# Double occupancy of the Gutzwiller state in a hydrogen chain

## Problem

A chain of $L\to\infty$ equally spaced hydrogen atoms is modelled by one orthonormal orbital per atom and the Hubbard Hamiltonian $H=T+UD$, where

$$T=-t\sum_{j,\sigma}\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\right),\qquad D=\sum_jD_j,\qquad D_j=n_{j\uparrow}n_{j\downarrow}.$$

The assumed parameters are $t$ = 0.5 eV and $U$ = 10 eV; all results belong to this model. The Gutzwiller state is $|\Psi\rangle=g^D|\Phi\rangle$ with $0<g\le1$. Here $|\Phi\rangle$ is the unpolarised Fermi sea with $n$ electrons per atom, so $k_F=\pi n/2$ in units of the inverse spacing. The limit $L\to\infty$ is taken term by term in powers of $g^2-1$.

**(a)** Find the double occupancy $d=\langle D_j\rangle$ and the interaction energy per atom at $g$ = 0.3, for $n=1$ and for $n$ = 0.8.

**(b)** For $n=1$, bracket the variational energy $E=\min_g e(g)$, where $e=\langle H\rangle/L$. Decide whether a Brinkman–Rice transition, at which the optimal $g$ falls to zero, occurs at finite $U$.

## Solution

### Results

For $n\le1$ the double occupancy is given by the Metzner–Vollhardt formula

$$d=\frac{g^2}{2(1-g^2)^2}\left[-\ln(1-z)-z\right],\qquad z=(1-g^2)n.\tag{1}$$

At $n=1$ the energy obeys $e_-\le e\le e_+$, with

$$e_\pm(g)=-\frac{8t}{\pi}\,\frac{g}{1+g^2}+(U\pm4t)\,d.\tag{2}$$

There is no transition at finite $U$, and for $U/t\to\infty$

$$E\simeq-\left(\frac4\pi\right)^2\frac{t^2}{U\ln(U/t)}.\tag{3}$$

### Proof of (1)

**Expansion.** Put $x=g^2-1$. Since $D_j$ has eigenvalues 0 and 1, $g^{2D}=\prod_j(1+xD_j)$ and $D_jg^{2D_j}=g^2D_j$. For distinct sites Wick's theorem gives one determinant per spin:

$$\langle\Phi|D_{j_1}\cdots D_{j_m}|\Phi\rangle=\left[\det P(j_a-j_b)\right]^2,\qquad P(j)=\int_{-k_F}^{k_F}\frac{\mathrm dk}{2\pi}\,e^{ikj}.$$

The determinant vanishes when two sites coincide, so the site sums may run freely. By the linked-cluster theorem the disconnected graphs cancel against the norm, leaving

$$d=g^2\sum_{m\ge1}x^{m-1}C_m,\qquad C_m=\frac1{(m-1)!}\sum_{j_2,\dots,j_m}\left\{[\det P]^2\right\}_{\rm connected}.$$

**Scaling.** A graph in $C_m$ has $m$ vertices and $2m$ lines, each line carrying a momentum $|k|\le k_F$. The site sums conserve momentum at each vertex modulo $2\pi$. The imbalance at a vertex is at most $4k_F=2\pi n$, so umklapp terms contribute nothing for $n\le1$. The $m-1$ independent conservation laws leave $m+1$ free momenta, in a region whose linear dimensions scale with $k_F$. Hence $C_m=\gamma_mn^{m+1}$ with constants $\gamma_m$.

**Smoothness.** Just above $n=1$, an umklapp vertex needs all four momenta within $2\pi(n-1)$ of $\pm k_F$. The momenta circulating on the up-spin and down-spin loops through that vertex are independent variables, each confined to this width. Umklapp therefore adds $O((n-1)^2)$ to $C_m$, and the slope of $C_m$ is continuous at $n=1$.

**Symmetry.** The transformation $c_{j\sigma}\to(-1)^jc^\dagger_{j\sigma}$ maps the Gutzwiller state at density $n$ onto that at $2-n$ and exchanges empty and doubly occupied atoms. Thus $d(n)=d(2-n)+n-1$. Differentiation gives $\partial d/\partial n=1/2$ at $n=1$, that is,

$$\sum_{m\ge1}(m+1)\gamma_mx^{m-1}=\frac1{2(1+x)},\qquad\text{so}\qquad\gamma_m=\frac{(-1)^{m-1}}{2(m+1)}.$$

Consequently

$$d=\frac{g^2}{2(1-g^2)^2}\sum_{m\ge1}\frac{z^{m+1}}{m+1}.$$

The series converges because $0\le z<1$, and its sum is (1). For $g\to1$ it gives the uncorrelated value $n^2/4$.

### Proof of (2) and (3)

At $n=1$ the Fermi sea satisfies $T|\Phi\rangle=L\varepsilon_0|\Phi\rangle$, with

$$\varepsilon_0=2\int_{-\pi/2}^{\pi/2}\frac{\mathrm dk}{2\pi}\,(-2t\cos k)=-\frac{4t}\pi.$$

Split $T=T_0+T_++T_-$ into parts that change $D$ by $0$, $+1$ and $-1$. Multiplying the eigenvalue equation by $g^D$ gives

$$\left(T_0+gT_++g^{-1}T_-\right)|\Psi\rangle=L\varepsilon_0|\Psi\rangle.$$

The state is real in the site basis, so $\langle T_+\rangle=\langle T_-\rangle=L\tau_1$. With $\langle T_0\rangle=L\tau_0$ it follows that $\varepsilon_0=\tau_0+(g+g^{-1})\tau_1$, and

$$\frac{\langle T\rangle}L=\tau_0+2\tau_1=\frac{2g}{1+g^2}\,\varepsilon_0+\frac{(1-g)^2}{1+g^2}\,\tau_0.$$

On one bond, $T_0$ vanishes unless the two atoms together hold one or three electrons, in which case its eigenvalues are $\pm t$. Such a bond contains an empty or a doubly occupied atom. At $n=1$ each of these has probability $d$ per atom, so $|\tau_0|\le4td$. The coefficient of $\tau_0$ lies between 0 and 1, which proves (2).

For $n=1$ and $g\to0$, (1) gives $d\simeq g^2\ln(1/g)$. Both bounds then tend to zero, and so does $e$. At any finite $U$ the negative term linear in $g$ outweighs the term in $d$ for small enough $g$, making $e_+<0$. The minimum of $e$ therefore lies at $g>0$, where $d>0$: no Brinkman–Rice transition occurs.

For $U/t\to\infty$ put $\Lambda=\ln(U/t)$ and $g=yt/(U\Lambda)$. Then $\ln(1/g)/\Lambda\to1$, and both bounds become

$$e_\pm\simeq\frac{t^2}{U\Lambda}\left(y^2-\frac{8y}\pi\right).$$

The minimum, at $y=4/\pi$, is (3).

### Numbers

**(a)** At $g$ = 0.3 the prefactor in (1) is 0.0543.

| $n$ | $z$ | $-\ln(1-z)-z$ | $d$ | $n^2/4$ | $Ud$ (eV) |
|---|---|---|---|---|---|
| 1 | 0.910 | 1.50 | 0.0814 | 1/4 | 0.814 |
| 0.8 | 0.728 | 0.574 | 0.0312 | 0.160 | 0.312 |

**(b)** Here $8t/\pi$ = 1.27 eV. Numerical minimisation of (2), with $d$ from (1), gives:

| Bound | $U\pm4t$ (eV) | $g$ at the minimum | $d$ | First term (meV) | Second term (meV) |
|---|---|---|---|---|---|
| $e_+$ | 12 | 0.0173 | 0.00107 | −22.0 | 12.8 |
| $e_-$ | 8 | 0.0325 | 0.00310 | −41.4 | 24.8 |

Adding the two terms, the variational energy of the model chain lies between −16.6 meV and −9.24 meV per atom, below the zero energy of the state with $g\to0$. The limiting form (3) evaluates to −13.5 meV per atom, inside this bracket.

Both bounds fall linearly from zero at small $g$ before the term in $d$ turns them upward, so the energy $e(g)$ enclosed between them has its minimum at $g>0$. The curves show (2) for $n=1$, $t$ = 0.5 eV and $U$ = 10 eV, with minima at $g$ = 0.0173 for $e_+$ and $g$ = 0.0325 for $e_-$. The horizontal line, the limiting form (3), passes below the minimum of $e_+$ and above that of $e_-$.

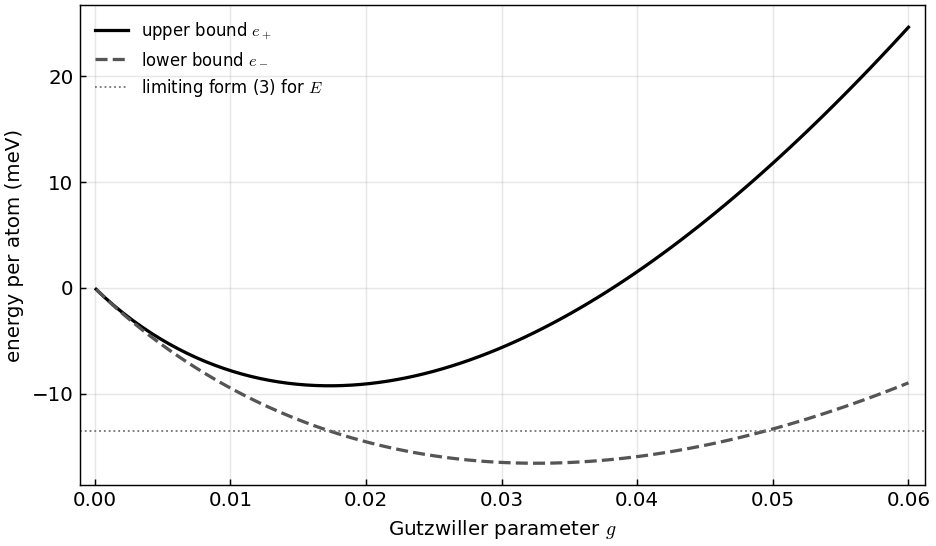

